Dear Martin,

You asked how far a linear programme can be trusted when it reports the number of conflicts left after a layout is split over two masks. The chain of problems below answers this for features that all conflict with one another, and the last problem treats your cluster of eight cuts.

**Conventions.** Features are numbered $1,\dots,n$. Two features *conflict* if they lie too close together to share a mask. The conflict graph has one vertex per feature and one edge $ij$ per conflicting pair. Every feature goes whole onto one of two masks, so there are no stitches. A conflicting pair placed on the same mask costs 1, and we minimise the total cost. Unless a problem says otherwise, no feature is assigned to a mask beforehand.

Let $x_i=1$ if feature $i$ is on mask A and $x_i=0$ if it is on mask B. For each edge, $c_{ij}$ records the cost. The integer programme is

$$\min\sum_{ij}c_{ij},\qquad c_{ij}\ge x_i+x_j-1,\quad c_{ij}\ge 1-x_i-x_j,\quad 0\le c_{ij}\le1,\quad x_i\in\{0,1\}.$$

The *plain relaxation* replaces $x_i\in\{0,1\}$ by $0\le x_i\le 1$. The *integrality gap* is the ratio of the true minimum to the relaxed minimum, when the latter is positive.

## Problem 1. What does the plain relaxation return?

Show that the integer programme counts conflicts correctly, and find the minimum of its plain relaxation for an arbitrary conflict graph.

**Solution.** For given $x_i,x_j$, the smallest permitted cost is

$$c_{ij}=\max(0,\;x_i+x_j-1,\;1-x_i-x_j)=|x_i+x_j-1|.$$

If both features are on mask A, this is $|2-1|=1$. If both are on mask B, it is $|0-1|=1$. If they are on different masks, it is 0. The integer programme therefore counts the conflicts.

In the relaxation, put $x_i=\tfrac12$ for every feature. Then $|x_i+x_j-1|=0$ on every edge, and all costs may be zero. Costs cannot be negative, so the relaxed minimum is

$$L_{\text{plain}}=0$$

for every conflict graph. Three mutually conflicting features show what this hides: two of them must share a mask, so the true minimum is 1. No finite factor turns the relaxed value 0 into the true value 1.

## Problem 2. Which inequality removes the false zero?

Let $C$ be a cycle of conflicts with an odd number of edges. Show that every two-mask assignment satisfies

$$\sum_{ij\in C}c_{ij}\ge 1,$$

and that the half-and-half solution of Problem 1 violates it.

**Solution.** Walk once around the cycle and note each change of mask. You return to the feature you started from, hence to the same mask, so the number of changes is even. The number of edges is odd. At least one edge is therefore left without a change, and its two features share a mask. That edge costs 1, which proves the inequality.

The half-and-half solution with all $c_{ij}=0$ gives $0\ge1$ and is excluded. Once the inequalities for all odd cycles are added, the relaxed minimum is at least 1 for any graph that contains an odd cycle. A graph without odd cycles is two-colourable, by König's theorem, and there the value 0 is the true minimum.

## Problem 3. What is the true minimum for $n$ mutually conflicting features?

All $n(n-1)/2$ pairs now conflict. Find the smallest number of conflicts, and the assignments that reach it.

**Solution.** Put $k$ features on mask A and $n-k$ on mask B. Every pair on a common mask costs 1, so the total depends on $k$ alone:

$$f(k)=\frac{k(k-1)}2+\frac{(n-k)(n-k-1)}2=\Big(k-\frac n2\Big)^2+\frac{n(n-2)}4 .$$

For even $n$ the square vanishes at $k=n/2$, and the minimum is $n(n-2)/4=\big[(n-1)^2-1\big]/4$. For odd $n$ the nearest integers to $n/2$ give a square of $\tfrac14$, and the minimum is $(n-1)^2/4$.

The square of an odd number leaves remainder 1 on division by 4, so both cases are contained in

$$T_n=\left\lfloor\frac{(n-1)^2}{4}\right\rfloor .$$

The assignments that reach it are those that split the features as evenly as possible. Which features go together does not matter.

## Problem 4. What do all the odd-cycle inequalities achieve?

Add the inequality of Problem 2 for every odd cycle to the plain relaxation. Find the relaxed minimum for $n\ge3$ mutually conflicting features.

**Solution.** We need a lower bound and a point that reaches it.

*Lower bound.* Any three features form a triangle, which is an odd cycle. There are $n(n-1)(n-2)/6$ triangles, and each edge belongs to $n-2$ of them, one for each choice of the third feature. Adding all triangle inequalities gives

$$(n-2)\sum_{ij}c_{ij}\;\ge\;\frac{n(n-1)(n-2)}6
\quad\Longrightarrow\quad
\sum_{ij}c_{ij}\ge\frac{n(n-1)}6 .$$

*A point that reaches it.* Take $x_i=\tfrac12$ for all features and $c_{ij}=\tfrac13$ for all edges. The plain constraints demand $c_{ij}\ge0$ at this point, which holds. An odd cycle has at least three edges, so its costs add up to at least $3\cdot\tfrac13=1$. The point is feasible, and its total cost is

$$\frac13\cdot\frac{n(n-1)}2=\frac{n(n-1)}6 .$$

The two results coincide, so

$$L_n=\frac{n(n-1)}6\qquad(n\ge3).$$

The condition $n\ge3$ is needed because two features form no cycle, and their relaxed minimum is 0.

*A wider family.* Your solver may use a larger set under the same name. Let $y_{ij}=1-c_{ij}$, which is 1 when the masks differ. For any cycle $C$ and any subset $F$ of its edges with $|F|$ odd, the larger set demands

$$\sum_{F}y_{ij}-\sum_{C\setminus F}y_{ij}\le|F|-1 .$$

An assignment could break this by changing mask on all edges of $F$ and on no other edge of $C$. That would be an odd number of changes, which Problem 2 forbids. The choice $F=C$ with $C$ odd returns the inequality of Problem 2.

Our point has $y_{ij}=\tfrac23$. For $|F|=1$ and a cycle of $\ell\ge3$ edges, the left side is $\tfrac23(2-\ell)<0$, and the right side is 0. For $|F|\ge3$, the left side is at most $\tfrac23|F|$, which does not exceed $|F|-1$. The point survives, so the larger family gives the same $L_n$.

## Problem 5. How large is the remaining gap?

Find $T_n/L_n$ for $n\ge3$ and its limit for large $n$.

**Solution.** Write $n=2h+1$ for odd $n$ and $n=2h+2$ for even $n$, with $h\ge1$. Problem 3 gives $T_{2h+1}=h^2$ and $T_{2h+2}=h(h+1)$. Hence

$$\frac{T_{2h+1}}{L_{2h+1}}=\frac{6h^2}{(2h+1)(2h)}=\frac{3h}{2h+1},
\qquad
\frac{T_{2h+2}}{L_{2h+2}}=\frac{6h(h+1)}{(2h+2)(2h+1)}=\frac{3h}{2h+1}.$$

Each odd size shares its ratio with the next even size. The ratio can be written as

$$\frac{3h}{2h+1}=\frac32\left(1-\frac1{2h+1}\right),$$

so it starts at 1 for $n=3$ and $n=4$, grows with $h$, and tends to $\tfrac32$ from below.

How quickly does the gap approach its limit as the group of conflicting features grows? The plot shows $T_n/L_n$ for $n$ from 3 to 31, with all odd-cycle inequalities included, and a curve that guides the eye through the odd sizes. The ratio rises steeply at first and then ever more slowly, reaching 1.45 at the largest size shown.

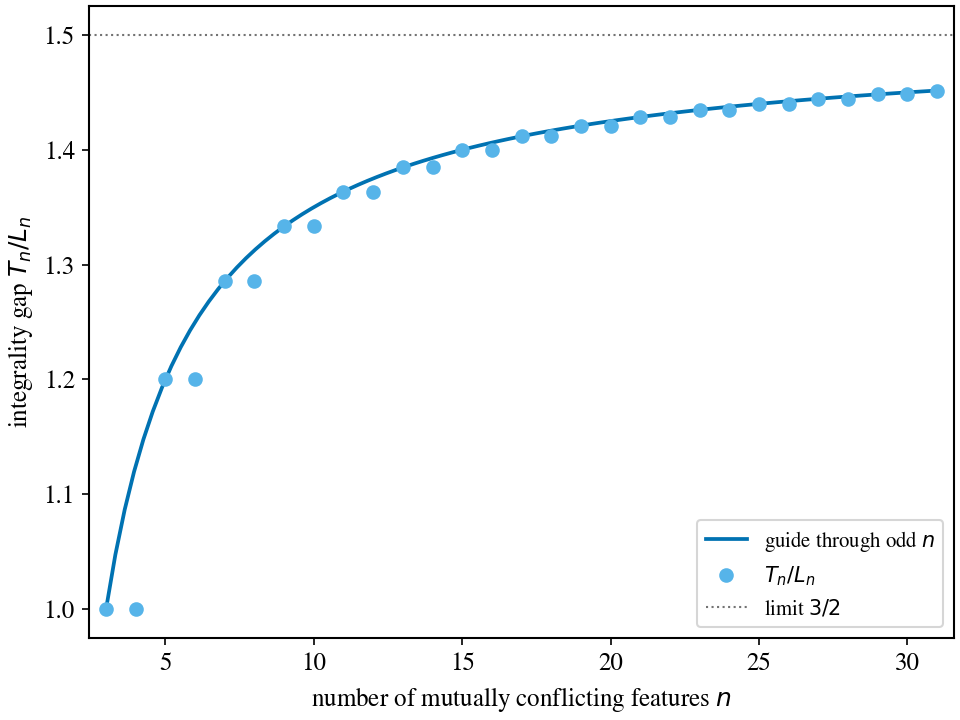

| $n$ | relaxed minimum $L_n$ | true minimum $T_n$ | ratio |
|---|---|---|---|
| 5 | 3.33 | 4 | 1.20 |
| 6 | 5 | 6 | 1.20 |
| 7 | 7 | 9 | 1.29 |
| 8 | 9.33 | 12 | 1.29 |

For three or four features the relaxed *value* is right, although the point found in Problem 4 still has every $x_i=\tfrac12$ and names no mask for any feature.

## Problem 6. Does it help to pin one feature to a mask?

Exchanging the masks leaves the number of conflicts unchanged, so you may set $x_1=1$ without changing the true minimum. Find what this does to both relaxations for $n\ge3$ mutually conflicting features.

**Solution.** *Plain relaxation.* With $x_1=1$ the constraints become $c_{1j}\ge x_j$. Any two other features $j,k$ satisfy $c_{jk}\ge1-x_j-x_k$. Together,

$$c_{1j}+c_{1k}+c_{jk}\ge1 .$$

Pinning thus enforces the triangle inequalities through feature 1. There are $(n-1)(n-2)/2$ such pairs $jk$, and each $c_{1j}$ occurs in $n-2$ of the sums:

$$(n-2)\sum_{j}c_{1j}+\sum_{j<k}c_{jk}\ge\frac{(n-1)(n-2)}2 .$$

Since $n-2\ge1$ and the costs are non-negative, the left side is at most $(n-2)$ times the total cost. The total is therefore at least $(n-1)/2$. The choice $x_j=\tfrac12$ for all other features, with $c_{1j}=\tfrac12$ and $c_{jk}=0$, reaches this value:

$$L_{\text{plain, pinned}}=\frac{n-1}2 .$$

The zero of Problem 1 thus rests on the premise that no feature is pinned.

*Relaxation with all odd cycles.* The lower bound $n(n-1)/6$ stands, because it used triangles alone. Now take $x_1=1$, $x_j=\tfrac13$ for the others, and all costs equal to $\tfrac13$. The constraints on the edges at feature 1 demand $c_{1j}\ge\tfrac13$. Those on the other edges demand $c_{jk}\ge1-\tfrac23=\tfrac13$. Both hold, and so do all odd-cycle inequalities. The minimum remains $n(n-1)/6$, so pinning gains nothing once the cycles are included.

## Problem 7. Which inequalities close the gap?

Take any group of $r=2h+1$ mutually conflicting features. By Problem 3, every assignment leaves at least $h^2$ conflicts inside the group. Add this *group inequality* for every group of odd size up to $r$, with $3\le r\le n$, to the relaxation of Problem 4. Find the new minimum for $n$ mutually conflicting features.

**Solution.** Average the inequality over all groups of size $r$. Each group contains $r(r-1)/2=h(2h+1)$ edges, and by symmetry each edge lies in equally many groups. The average cost per edge is therefore at least

$$\frac{h^2}{h(2h+1)}=\frac h{2h+1}.$$

Multiplying by the number of edges gives the lower bound

$$L_n^{(r)}=\frac{h}{2h+1}\,\frac{n(n-1)}2 .$$

To reach it, set every $x_i=\tfrac12$ and every $c_{ij}=h/(2h+1)$. The groups of size $r$ are satisfied with equality. A smaller odd group, with $h'<h$, needs an average cost of $h'/(2h'+1)$, which is less than $h/(2h+1)$, because $h/(2h+1)=\tfrac12\big[1-1/(2h+1)\big]$ grows with $h$. Every odd cycle is satisfied too, since the cost per edge is at least $\tfrac13$. The bound is therefore the minimum.

For $r=3$ it returns $n(n-1)/6$, and for $r=5$ it gives $n(n-1)/5$. If $n$ is even and $r=n-1$, then $h=(n-2)/2$ and

$$L_n^{(n-1)}=\frac{n-2}{2(n-1)}\cdot\frac{n(n-1)}2=\frac{n(n-2)}4=T_n .$$

For even $n\ge4$, the groups that leave out one feature close the gap completely.

## Problem 8. The cluster of eight cuts

Eight square cut shapes of side $w=$ 14 nm stand in two rows of four, with a centre-to-centre pitch of $p=$ 20 nm in both directions. Two cuts conflict if their edge-to-edge distance is below an assumed same-mask spacing of $s=$ 50 nm. Find what each relaxation reports, and prove the smallest number of conflicts on two masks.

**Solution.** *Do all pairs conflict?* Cuts that are $a\ge1$ columns apart have a horizontal gap $ap-w$, and cuts in different rows have a vertical gap $p-w$. Cuts in the same column or row have no gap in that direction. The largest distance is between opposite corners of the array:

$$d_{\max}=\sqrt{(3p-w)^2+(p-w)^2}=46.4\ \text{nm}.$$

This is below $s$, so all 28 pairs conflict, and the results above apply with $n=8$.

*What the programmes report.*

| programme | minimum |
|---|---|
| plain relaxation | 0 |
| plain, one cut pinned | 3.50 |
| all odd cycles | 9.33 |
| with groups up to five cuts | 11.2 |
| with groups up to seven cuts | 12 |
| true minimum | 12 |

*How to read them.* A number of conflicts is an integer, so each relaxed value may be rounded up. The odd-cycle value then proves at least 10 conflicts, which is still short of the true minimum. The unrounded value lies 22.2 percent below the true minimum, and the integrality gap is

$$\frac{T_8}{L_8}=\frac97\approx 1.29.$$

The groups of five give 11.2, which rounds up to 12. Four cuts on each mask leave $2\cdot\frac{4\cdot3}2=$ 12 conflicts. Bound and assignment meet, so this number is proved to be the minimum. The groups of seven reach it without rounding.

*What this means for your cluster.* By Problem 3, every four-and-four split is equally good. There are 35 of them when exchanged masks count as the same split. Left half against right half, upper row against lower row, and a chequerboard all leave the same number of conflicts. Under this spacing rule, no rearrangement of the eight cuts between the two masks does better.

Yours,
Henrik